# How much contrast does a TDI sensor lose when charge and image run at different rates?

I run a silicon charge-coupled device in time delay and integration (TDI) mode as a drift scan. It has 2048 rows at a pitch of 15 µm. The charge is clocked along the columns to follow the image, but the image moves faster than the charge by 0.02 percent. Relative to the charge, the image therefore slips by a small distance $\delta$ at each row.

Which factor does this slip put into the modulation transfer function (MTF) at spatial frequency $f$ along the scan? How does it follow from the charge that a packet collects, and how much contrast is left at half a cycle per pixel?

---

## Answer

For $M$ rows and a slip $\delta$ per row, the slip contributes the factor

$$
|D_M(f)|=\left|\frac{\sin(\pi f M\delta)}{M\sin(\pi f\delta)}\right| ,
$$

with the value 1 where $f\delta$ is an integer. It multiplies two other factors: one from the pixel aperture, and one from the motion of the image while the charge rests in a row. The derivation starts from the charge in one packet and separates the three.

### 1. Premises and conventions

Let $x$ run along the columns in the direction of charge transfer. The premises are:

1. There are $M\ge 2$ identical rows, numbered $m=0,1,\dots,M-1$. Row $m$ is centred at $x=mp$, where $p$ is the pitch.
2. A packet rests in each row for a time $T$ and then moves to the next row instantaneously and completely. Packet $n$ is empty when it enters row 0 at time $nT$. It therefore occupies row $m$ from $(n+m)T$ to $(n+m+1)T$. It is read out after row $M-1$ and collects no further charge.
3. The image keeps its shape and moves at constant velocity $v>0$ along $+x$. It is uniform across the width of a column.
4. Collection is linear. Row $m$ collects a charge generated at $x$ with probability $a(x-mp)$. The function $a$ is integrable and has a positive integral.

Let $E(u)$ be the mean number of electrons generated per unit time and unit length, written in the coordinate $u=x-vt$ that travels with the image. At a fixed point $x$ of the chip, the generation rate at time $t$ is then $E(x-vt)$.

The charge advances by $p$ in each period $T$, and the image advances by $vT$. The slip per row is defined as

$$
\delta=vT-p. \tag{1}
$$

It is positive when the image outruns the charge. With the relative rate error $\varepsilon$ defined by $v=(1+\varepsilon)\,p/T$, equation (1) gives

$$
\delta=\varepsilon p. \tag{2}
$$

Spatial frequency $f>0$ is measured in cycles per unit length in the image plane on the chip.

### 2. The charge in one packet

By premises 2 to 4, the mean number of electrons in packet $n$ is the sum of what it collects in the $M$ rows:

$$
S_n=\sum_{m=0}^{M-1}\int_{(n+m)T}^{(n+m+1)T}\!dt\int_{-\infty}^{\infty}\!dx\;a(x-mp)\,E(x-vt). \tag{3}
$$

In each term, measure position from the row centre and time from the packet's arrival:

$$
x=mp+y,\qquad t=(n+m)T+\tau,\qquad 0\le\tau\le T.
$$

The argument of $E$ becomes

$$
\begin{aligned}
x-vt&=mp+y-v(n+m)T-v\tau\\
&=y-nvT-m(vT-p)-v\tau\\
&=y-nvT-m\delta-v\tau .
\end{aligned}
$$

Hence

$$
S_n=\sum_{m=0}^{M-1}\int_0^T\!d\tau\int_{-\infty}^{\infty}\!dy\;a(y)\,E(y-nvT-m\delta-v\tau). \tag{4}
$$

The row number now appears in one place, the shift $m\delta$. The packet adds $M$ equal exposures of the image, each displaced by $\delta$ from the one before.

### 3. Response to a sinusoidal image

Take a test image of mean level $E_0>0$, modulation $C$ with $0<C\le1$, and phase $\varphi$:

$$
E(u)=E_0\left[1+C\cos(2\pi fu+\varphi)\right]. \tag{5}
$$

The constant part of (5) contributes the same amount in every row. Its total is

$$
S_0=E_0\,M\,T\int_{-\infty}^{\infty}a(y)\,dy. \tag{6}
$$

For the oscillating part, write the cosine as the real part of $e^{i(2\pi fu+\varphi)}$. The weights in (4) are real, so the real part may be taken after the sum and the integrals. The exponential of a sum is a product of exponentials, which gives

$$
e^{2\pi if(y-nvT-m\delta-v\tau)}
=e^{-2\pi ifnvT}\;e^{2\pi ify}\;e^{-2\pi ifv\tau}\;e^{-2\pi ifm\delta}.
$$

The last three factors depend on $y$, $\tau$ and $m$ separately. The two integrals and the sum therefore separate as well. Dividing by $S_0$ yields

$$
\frac{S_n}{S_0}=1+C\,\mathrm{Re}\left[e^{i\varphi-2\pi ifnvT}\,H(f)\right],\qquad H=A\,G\,D, \tag{7}
$$

with

$$
A(f)=\frac{\int a(y)\,e^{2\pi ify}\,dy}{\int a(y)\,dy},\qquad
G(f)=\frac1T\int_0^T e^{-2\pi ifv\tau}\,d\tau,
$$

$$
D(f)=\frac1M\sum_{m=0}^{M-1}e^{-2\pi ifm\delta}. \tag{8}
$$

$A$ describes the pixel aperture, $G$ the motion during one rest period, and $D$ the slip from row to row.

**Why $|H|$ is the MTF.** Write $H=|H|e^{i\chi}$. Equation (7) becomes

$$
S_n=S_0\left[1+C|H|\cos(\varphi-2\pi fnvT+\chi)\right].
$$

As the image phase $\varphi$ runs through a full turn, the signal of a given packet varies between $S_0(1-C|H|)$ and $S_0(1+C|H|)$. Its modulation is

$$
\frac{S_{\max}-S_{\min}}{S_{\max}+S_{\min}}=C|H|.
$$

The ratio of output modulation to input modulation is thus $|H|=|A|\,|G|\,|D|$. Because this definition varies the image phase at a fixed packet, it needs no reconstruction of a curve from discrete samples.

### 4. Summing the slip factor

Set $\theta=\pi f\delta$ and $q=e^{-2i\theta}$. The sum in (8) is a geometric series. If $f\delta$ is not an integer, then $q\ne1$ and

$$
\sum_{m=0}^{M-1}q^m=\frac{1-q^M}{1-q}
=\frac{1-e^{-2iM\theta}}{1-e^{-2i\theta}} .
$$

Take half of each phase out of the numerator and the denominator:

$$
1-e^{-2iM\theta}=e^{-iM\theta}\left(e^{iM\theta}-e^{-iM\theta}\right)=2i\,e^{-iM\theta}\sin(M\theta),
$$

$$
1-e^{-2i\theta}=2i\,e^{-i\theta}\sin\theta .
$$

The quotient, divided by $M$, is

$$
D(f)=e^{-i\pi f(M-1)\delta}\;D_M(f),\qquad
D_M(f)=\frac{\sin(\pi fM\delta)}{M\sin(\pi f\delta)}. \tag{9}
$$

The exponential has magnitude 1, so

$$
\boxed{\;|D(f)|=\left|\frac{\sin(\pi fM\delta)}{M\sin(\pi f\delta)}\right|\;} \tag{10}
$$

If $f\delta$ is an integer, every term of the sum in (8) equals 1, and $D=1$. This includes the matched case $\delta=0$.

The phase in (9) is the same for every packet. It moves the recorded image by a constant $(M-1)\delta/2$, which is the mean of the displacements $m\delta$.

### 5. The other factors, and comparison with a matched scan

The integral for $G$ is elementary. Using $vT=p+\delta$ from (1),

$$
G(f)=\frac{1-e^{-2\pi ifvT}}{2\pi ifvT}
=e^{-i\pi f(p+\delta)}\,\frac{\sin[\pi f(p+\delta)]}{\pi f(p+\delta)}. \tag{11}
$$

During each rest period the image sweeps a distance $p+\delta$ across stationary charge. In a matched scan with the same $p$ and $T$ it sweeps $p$. The rate error therefore enters $|H|$ twice: through the accumulated slip in $D$, and through the altered sweep in $G$.

Let $H_0$ and $G_0$ denote the matched values at $\delta=0$. The aperture factor is common to both scans and cancels. Where $H_0\neq0$,

$$
\frac{|H|}{|H_0|}=|D_M|\,\frac{|G|}{|G_0|},\qquad
\frac{|G|}{|G_0|}=\frac{p}{p+\delta}\left|\frac{\sin[\pi f(p+\delta)]}{\sin(\pi fp)}\right|. \tag{12}
$$

Equation (10) is the transfer function of the row-to-row slip. Equation (12) is the complete change against a matched scan.

### 6. What the slip factor implies

**First zero.** The numerator of (10) first vanishes at

$$
f_1=\frac1{M|\delta|}. \tag{13}
$$

There $f_1|\delta|=1/M$ lies between 0 and 1, so the denominator is not zero. The $M$ terms in (8) are then equally spaced around the unit circle and cancel. In words, the contrast vanishes when the accumulated slip $M|\delta|$ equals one period of the pattern.

**Decrease up to the first zero.** Remove the phase in (9) by centring the sum on $c=(M-1)/2$. The terms $m$ and $M-1-m$ have opposite imaginary parts, which cancel, leaving

$$
D_M(f)=\frac1M\sum_{m=0}^{M-1}\cos\left[2\pi f\delta(m-c)\right]. \tag{14}
$$

For $0<f|\delta|<1/M$, the magnitude of every argument is below $\pi$. In that range the cosine falls as the magnitude of its argument grows. At fixed $f$ and $M$, a larger $|\delta|$ therefore gives a smaller slip factor until the first zero is reached.

The decrease up to the first zero is plotted against the rate error $\varepsilon=\delta/p$ for the drift scan with $M=$ 2048 rows and $p=$ 15 µm, at half and at a quarter of a cycle per pixel. At half a cycle per pixel the slip factor vanishes at $\varepsilon=$ 0.0977 percent, and at a quarter of a cycle per pixel it vanishes at twice that error. The given error of 0.02 percent lies well before both zeros.

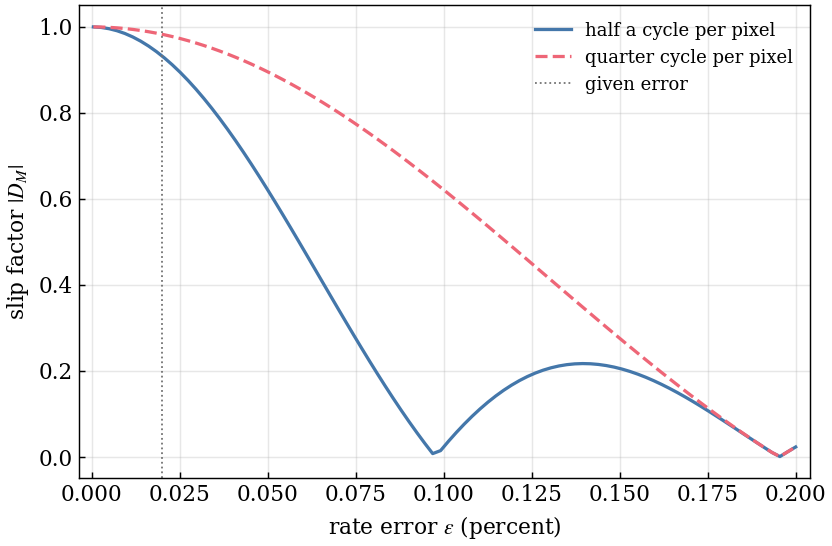

**A lower bound and a rate tolerance.** From $1-\cos z=2\sin^2(z/2)\le z^2/2$, each cosine in (14) is at least $1-z^2/2$. The sum of squares follows from the sums of $m$ and $m^2$:

$$
\begin{aligned}
\sum_{m=0}^{M-1}(m-c)^2
&=\frac{(M-1)M(2M-1)}6-\frac{M(M-1)^2}{4}\\
&=\frac{M(M^2-1)}{12}.
\end{aligned}
$$

Inserting this into the bound for (14) gives

$$
D_M(f)\ge 1-\frac{(2\pi f\delta)^2}{2}\cdot\frac{M^2-1}{12}
=1-\frac{(\pi f\delta)^2(M^2-1)}{6}. \tag{15}
$$

Suppose a loss of at most $\eta$ is allowed in the slip factor, with $0<\eta<1$. By (2) and (15), it is sufficient that

$$
|\varepsilon|\le\frac1{\pi fp}\sqrt{\frac{6\eta}{M^2-1}} . \tag{16}
$$

**Relation to a continuous smear.** For non-integer $f\delta$, multiplying (9) by $\sin(\pi f\delta)/(\pi f\delta)$ gives

$$
D_M(f)\,\frac{\sin(\pi f\delta)}{\pi f\delta}
=\frac{\sin(\pi fM\delta)}{\pi fM\delta}. \tag{17}
$$

The right side is the transfer function of a uniform smear of length $M|\delta|$. Such a smear is a smear of length $|\delta|$ repeated at $M$ adjacent positions. Since $0<\sin z<z$ for $0<z<\pi$, the stepped slip has a factor at least as large in magnitude as the continuous smear when $0<f|\delta|<1$.

### 7. Numerical illustration: the drift scan

The given data are $M=$ 2048 rows, $p=$ 15 µm and $\varepsilon=$ 0.02 percent, with the image faster than the charge. The frequency is half a cycle per pixel, $f=1/(2p)$, which is 33.3 cycles/mm.

**Slip.** Equation (2) gives $\delta=$ 3 nm per row. Over all rows, $M\delta=$ 6.14 µm, or 0.410 of a pixel.

**Slip factor.** The two angles in (10) are $\pi f\delta=$ 3.14 × 10⁻⁴ rad and $\pi fM\delta=$ 0.643 rad. Hence

$|D_M|=$ 0.9324.

The slip removes 6.76 percent of the contrast at this frequency. The lower bound (15) gives 0.9310, consistent with this value. The first zero (13) lies at 163 cycles/mm.

A second evaluation uses the fact that the number of rows is $2^{11}$. Applying $\sin2\alpha=2\sin\alpha\cos\alpha$ eleven times to the numerator of (10) gives

$$
D_M=\prod_{k=0}^{10}\cos\left(2^k\pi f\delta\right),
$$

and this product evaluates to 0.9324.

**Change against a matched scan.** At $f=1/(2p)$, equation (12) reduces to

$$
\frac{|G|}{|G_0|}=\frac{\cos(\pi\varepsilon/2)}{1+\varepsilon},
$$

which is 0.99980. The complete ratio is $|H|/|H_0|=$ 0.9322.

**Total MTF of a model pixel.** Assume an aperture with $a(y)=1$ for $|y|<p/2$ and $a(y)=0$ elsewhere. Then $A=\sin(\pi fp)/(\pi fp)$, which is $2/\pi$ at this frequency. The matched scan has $|H_0|=4/\pi^2=$ 0.405, and the scan with the rate error has $|H|=$ 0.378.